## Appendix. The kinetic-energy assumption in the Berry–Robbins construction

The Berry–Robbins construction turns the single-valuedness of a two-particle state into an exchange rule for its coefficients in a position-dependent spin basis. Reading these coefficients as the ordinary wave function takes an assumption: the part of the gradient that leads out of the span of the basis carries no kinetic energy. Keeping that part leaves the exchange sign unchanged and adds a repulsion proportional to $S(S+1)/r^2$, where $S$ is the total spin and $r$ the separation.

### A.1 Transported basis and exchange sign

Two identical nonrelativistic particles of spin $s$ have reduced mass $\mu$ and relative position $\mathbf r=\mathbf r_1-\mathbf r_2\neq0$, with polar angles $\theta,\phi$. Exchange sends $\mathbf r$ to $-\mathbf r$ and fixes $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, which is suppressed in the notation. Angular momenta are in units of $\hbar$, with Condon–Shortley phases.

Four Schwinger bosons $a_1,b_1,a_2,b_2$, with total number $N$, define the total spin $\mathbf S$ and an exchange angular momentum $\mathbf K$:

$$
\begin{aligned}
S_+&=a_1^\dagger b_1+a_2^\dagger b_2, & S_z&=\tfrac12\big(a_1^\dagger a_1+a_2^\dagger a_2-b_1^\dagger b_1-b_2^\dagger b_2\big),\\
K_+&=a_1^\dagger a_2+b_1^\dagger b_2, & K_z&=\tfrac12\big(a_1^\dagger a_1+b_1^\dagger b_1-a_2^\dagger a_2-b_2^\dagger b_2\big).
\end{aligned}
$$

By the boson commutation relations, $\mathbf S$ and $\mathbf K$ commute with each other and share their Casimir operator,

$$
\mathbf K^2=\mathbf S^2=\frac N2\Big(\frac N2+1\Big)-D^\dagger D,\qquad D=a_1b_2-b_1a_2. \tag{A1}
$$

The spin state $|M\rangle=|m_1m_2\rangle$ has $s+m_i$ quanta in mode $a_i$ and $s-m_i$ in mode $b_i$, and $|\bar M\rangle=|m_2m_1\rangle$ is its swapped partner. These states span the subspace $N=4s$, $K_z=0$. The exchange rotation, generated by $\mathbf K$, turns through $\theta$ about the axis $(-\sin\phi,\cos\phi,0)$. It equals $Ve^{i\phi K_z}$ with $V=e^{-i\phi K_z}e^{-i\theta K_y}$, so the transported basis is

$$
|M(\mathbf r)\rangle=V|M\rangle .
$$

By (A1), a coupled state of total spin $S$ is the $K_z=0$ member of a multiplet with $K=S$. After the rotation its component along $K_z=k$ is $\sqrt{4\pi/(2S+1)}\,Y_{Sk}^*(\theta,\phi)$, which is smooth on the sphere and has parity $(-1)^S$. Swapping $m_1$ and $m_2$ multiplies a Clebsch–Gordan coefficient by $(-1)^{2s-S}$. The product of the two signs is independent of $S$:

$$
|\bar M(-\mathbf r)\rangle=(-1)^{2s}|M(\mathbf r)\rangle. \tag{A2}
$$

The total state is taken to be $|\Psi(\mathbf r)\rangle=\sum_M\psi_M(\mathbf r)|M(\mathbf r)\rangle$ and to be single-valued when $\mathbf r$ and $-\mathbf r$ are identified, $|\Psi(-\mathbf r)\rangle=|\Psi(\mathbf r)\rangle$. Then (A2) gives

$$
\psi_{m_2m_1}(-\mathbf r)=(-1)^{2s}\psi_{m_1m_2}(\mathbf r). \tag{A3}
$$

In the coupled basis the coefficients have parity $(-1)^S$ in $\mathbf r$. A partial wave of relative orbital angular momentum $l$ therefore requires $l+S$ even.

### A.2 Where the assumption enters

Equation (A3) contains no dynamics. An equation of motion for $\psi_M$ requires the gradient of the basis. From $V^\dagger K_zV=K_z\cos\theta-K_x\sin\theta$ and $K_z|M\rangle=0$,

$$
\nabla|M(\mathbf r)\rangle=\frac ir\,V\big(\hat{\boldsymbol\phi}\,K_x-\hat{\boldsymbol\theta}\,K_y\big)|M\rangle. \tag{A4}
$$

Since $K_x$ and $K_y$ change $K_z$ by $\pm1$, the basis is parallel transported: $\langle M'(\mathbf r)|\nabla M(\mathbf r)\rangle=0$. With $\Pi(\mathbf r)$ the projector on its span, the gradient of the state splits into two orthogonal parts,

$$
\Pi\nabla|\Psi\rangle=\sum_M(\nabla\psi_M)|M(\mathbf r)\rangle,\qquad
(1-\Pi)\nabla|\Psi\rangle=\sum_M\psi_M\nabla|M(\mathbf r)\rangle .
$$

The assumption is that the relative kinetic energy is built from the first part:

$$
T_0=\frac{\hbar^2}{2\mu}\int\|\Pi\nabla\Psi\|^2\,d^3r=\frac{\hbar^2}{2\mu}\int\sum_M|\nabla\psi_M|^2\,d^3r .
$$

With $T_0$ and a spin-independent potential, the $\psi_M$ obey the Schrödinger equation of a fixed spin basis, and (A3) becomes the symmetrisation rule for the ordinary wave function. Parallel transport removes a vector potential from $T_0$, but it does not make the second part of the gradient vanish.

### A.3 The correction

Keep the state in the range of $\Pi$, but build the kinetic energy $T$ from the full gradient. The basis does not depend on $\mathbf R$, so the centre-of-mass term is unchanged. Orthogonality removes the cross terms and leaves

$$
T=T_0+\frac{\hbar^2}{2\mu}\int\sum_{M',M}\psi_{M'}^*\psi_M\,\langle\nabla M'(\mathbf r)|\cdot|\nabla M(\mathbf r)\rangle\,d^3r .
$$

By (A4) the matrix in the integrand is $\langle M'|K_x^2+K_y^2|M\rangle/r^2$. On states with $K_z=0$ the operator $K_x^2+K_y^2$ equals $\mathbf K^2$, which by (A1) equals $\mathbf S^2$. Varying the energy with respect to $\psi_M^*$ thus gives the fixed-basis Schrödinger equation with the extra potential

$$
W=\frac{\hbar^2S(S+1)}{2\mu r^2}. \tag{A5}
$$

The difference $T-T_0$ is fixed by $\Pi$, so no change of basis within the transported space removes it. Because $W$ is even in $\mathbf r$ and commutes with $\mathbf S$, it preserves (A3) and the rule that $l+S$ is even.

The centrifugal coefficient $l(l+1)$, however, becomes $l(l+1)+S(S+1)$. Coulomb potentials are less singular than $r^{-2}$, so the lowest allowed partial wave starts as $r^\lambda$, where $\lambda$ is the non-negative root of

$$
\lambda(\lambda+1)=l(l+1)+S(S+1).
$$

For $S=l=0$ the exponent remains zero. For $S=l=1$ it rises from 1 to $(\sqrt{17}-1)/2$, or 1.56.

### A.4 Size for the ¹S and ³P terms of H⁻

Take two electrons and a fixed nucleus of charge $Z$, with $Z$ = 1 for H⁻. In atomic units $\mu=1/2$, and

$$
H=-\tfrac12\big(\nabla_1^2+\nabla_2^2\big)-\frac Z{r_1}-\frac Z{r_2}+\frac1r+\eta\,\frac{S(S+1)}{r^2}.
$$

The parameter $\eta$ counts orders in $W$: the assumption holds at $\eta=0$ and is dropped at $\eta=1$. For a singlet $W$ vanishes identically, so the ¹S term is unshifted at every order. For a triplet the first-order shift is $\Delta E=2\langle r^{-2}\rangle$.

As an assumed model, describe $1s^2\,{}^1S$ and the even-parity term $2p^2\,{}^3P$ by

$$
\Phi_S=e^{-\beta(r_1+r_2)},\qquad \Phi_P=(\mathbf r_1\times\mathbf r_2)_z\,e^{-\beta(r_1+r_2)},
$$

with $\beta$ varied separately for each term. The exponential is even in $\mathbf r$, and $\mathbf r_1\times\mathbf r_2=\mathbf r\times\mathbf R$ is odd. Hence $\Phi_S$ consists of even $l$ and $\Phi_P$ of odd $l$, as (A3) requires. In both functions each electron has kinetic energy $\beta^2/2$. The mean of $1/r_i$ is $\beta$ in $\Phi_S$ and $\beta/2$ in $\Phi_P$.

For the moments of $r$, use $\sigma=r_1+r_2$ and $t=r_1-r_2$, with $|t|\le r\le\sigma$. The volume element is proportional to $r(\sigma^2-t^2)\,d\sigma\,dt\,dr$. Averaging over orientations replaces $(\mathbf r_1\times\mathbf r_2)_z^2$ by a third of

$$
|\mathbf r_1\times\mathbf r_2|^2=\tfrac14(\sigma^2-r^2)(r^2-t^2).
$$

Integration over $t$ leaves the weights

$$
w_S\propto r^2(3\sigma^2-r^2)\,e^{-2\beta\sigma},\qquad
w_P\propto r^4(\sigma^2-r^2)(5\sigma^2-r^2)\,e^{-2\beta\sigma}.
$$

The substitution $r=x\sigma$ separates the remaining integrals. For the singlet it gives $\langle r^{-1}\rangle=5\beta/8$. For the triplet and integer $n>-5$,

$$
\langle r^n\rangle=\frac{(n+9)!}{9!\,(2\beta)^n}\,\frac{c_n}{c_0},\qquad
c_n=\int_0^1x^{n+4}(1-x^2)(5-x^2)\,dx=\frac5{n+5}-\frac6{n+7}+\frac1{n+9},
$$

so that $\langle r^{-1}\rangle=21\beta/64$ and $\langle r^{-2}\rangle=2\beta^2/15$. The energies are

$$
E_S=\beta^2-\Big(2Z-\frac58\Big)\beta,\qquad
E_P=\Big(1+\frac{4\eta}{15}\Big)\beta^2-\Big(Z-\frac{21}{64}\Big)\beta .
$$

At $\eta=0$ the minima lie at $\beta_S=\tfrac12(2Z-\tfrac58)$ and $\beta_P=\tfrac12(Z-\tfrac{21}{64})$, with energies $-\beta_S^2$ and $-\beta_P^2$. For $\eta\ge0$ the triplet minimum and its first-order coefficient are

$$
E_P^{\min}(\eta)=-\frac{\beta_P^2}{1+4\eta/15},\qquad \Delta E=\frac4{15}\,\beta_P^2. \tag{A6}
$$

For H⁻ these formulas give:

| Term | $\beta$ at $\eta=0$ (a.u.) | Energy at $\eta=0$ (eV) | First-order shift (eV) | Shift at $\eta=1$, $\beta$ reoptimised (eV) |
|---|---|---|---|---|
| $1s^2\,{}^1S$ | 0.688 | -12.86 | 0 | 0 |
| $2p^2\,{}^3P$ | 0.336 | -3.07 | 0.819 | 0.647 |

The first-order shift widens the model's ¹S–³P interval of 9.79 eV by 8.4 percent. By (A6) it is $4/15$ of the magnitude of the unperturbed triplet energy for every $Z\ge1$. Reoptimising $\beta$ expands the triplet function and reduces the shift by the factor $15/19$.

The plot below shows the triplet energy $E_P$ against $\beta$ for $Z$ = 1, at $\eta=0$ and $\eta=1$. The vertical distance between the curves at $\beta_P$ is the first-order shift of 0.819 eV; with $W$ included the minimum moves to $\beta$ = 0.265 a.u. and lies only 0.647 eV above the unperturbed one. Both curves stay above the horizontal line, the energy of H($2p$) plus a free electron at rest.

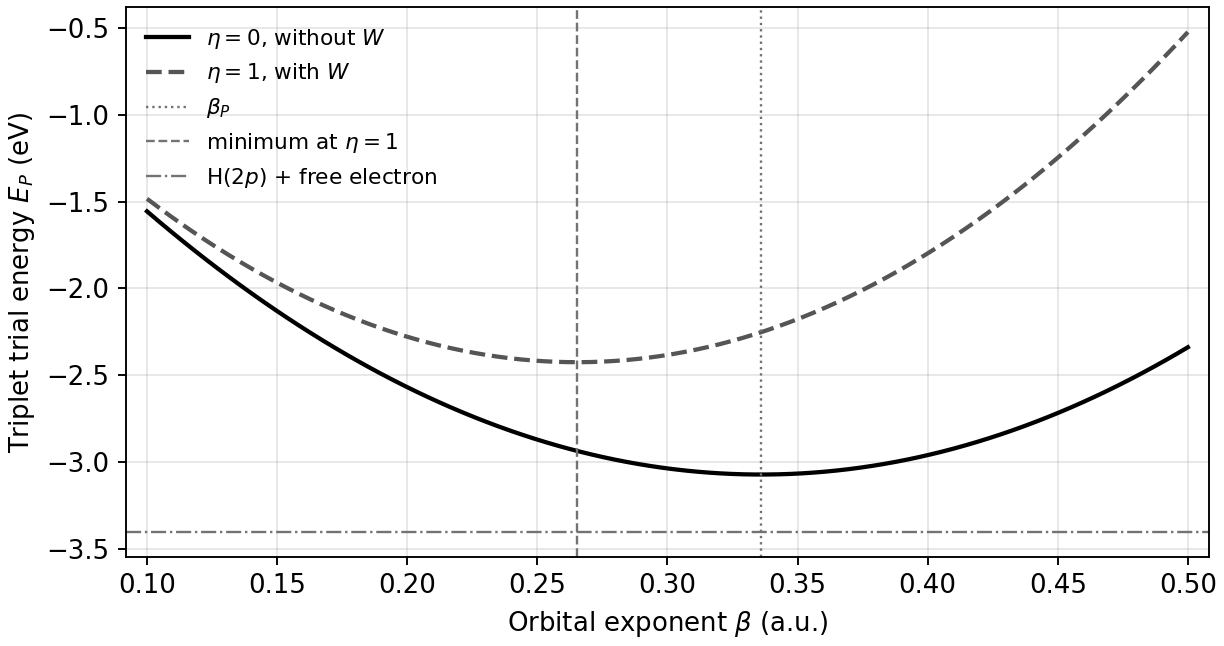

The triplet energy at $\eta=0$ lies above -3.40 eV, the energy of H($2p$) plus a free electron at rest. The trial function therefore does not establish binding, and the tabulated shifts are the model's. Two statements hold independently of the trial functions: the singlet shift is zero, and for any normalised triplet function with finite $\langle r^{-2}\rangle$ the Cauchy–Schwarz inequality gives

$$
\Delta E\ge2\langle r^{-1}\rangle^2>0 .
$$

For $\Phi_P$ this lower bound is 0.661 eV.